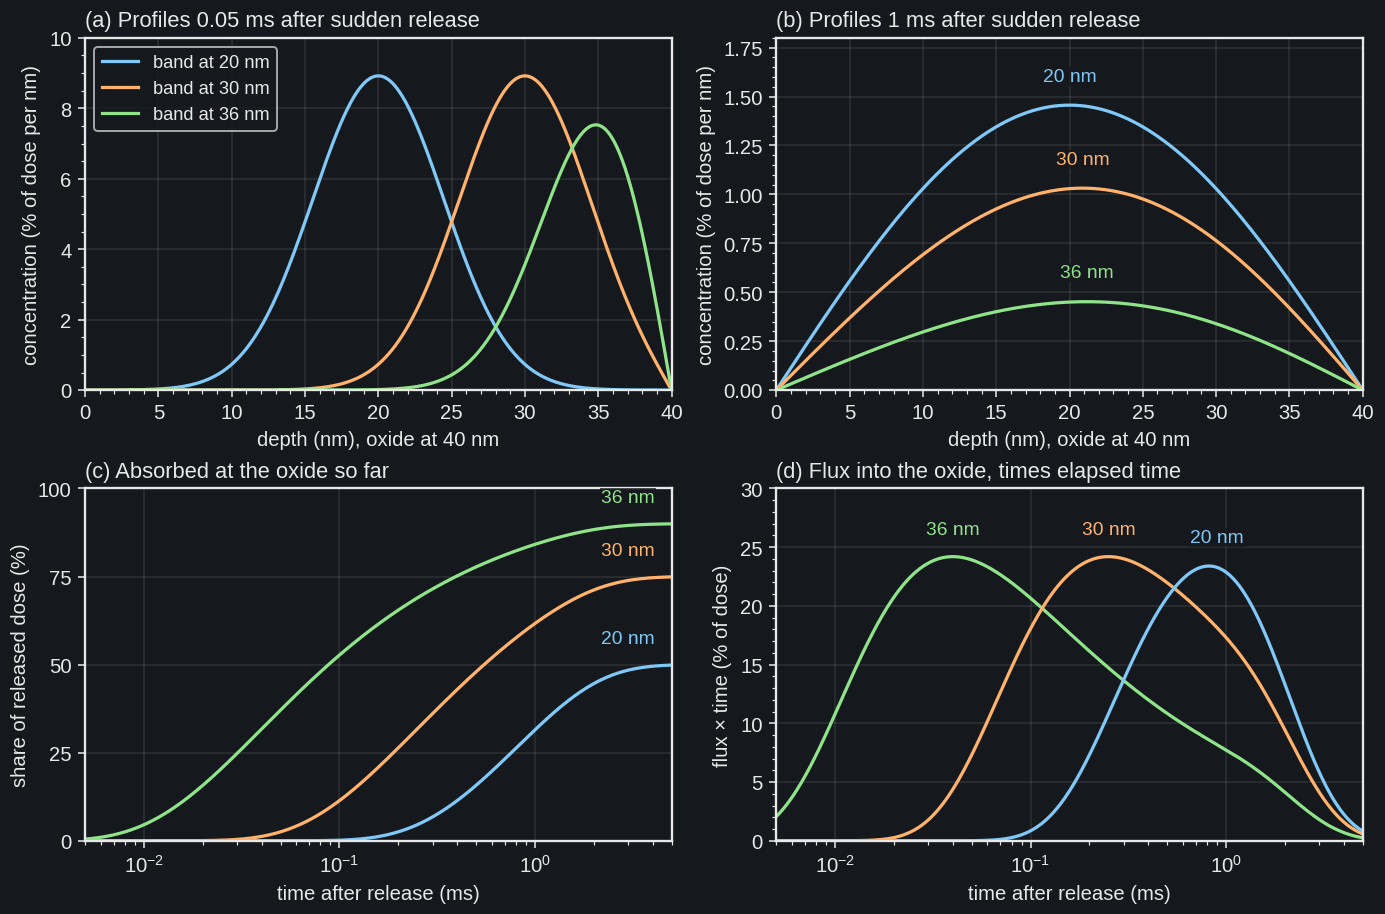

**Examiner:** Silicon interstitials are released all at once from a thin band in a 40 nm film. The model has uniform diffusion and perfectly absorbing interfaces. Which of the three band depths gives the largest flux into the oxide?

**Student:** 36 nm. Its curve is highest throughout panel (c), so its flux is always largest.

**Examiner:** Compare the slopes at the right-hand wall in panel (b).

**Student:** Blue is steepest, so at 1 ms the 20 nm band leads. I confused accumulated dose with rate. Panel (d) ranks the rates, since at any one time all three fluxes are multiplied by the same factor. Green leads until it meets orange, orange until it meets blue, and blue from then on.

**Examiner:** How far behind blue does green finally settle?

**Student:** Only the slowest sine mode survives. Its amplitude scales as $\sin(\pi a/L)$, with $a$ the release depth and $L$ the film thickness. The flux ratio tends to $\sin(0.9\pi)/\sin(0.5\pi)=0.31$. The peak heights in (b) already stand in nearly that ratio.

**Examiner:** And if the diffusivity were twice the model value?

**Student:** Both changes of leader would come at half the time, in the same order.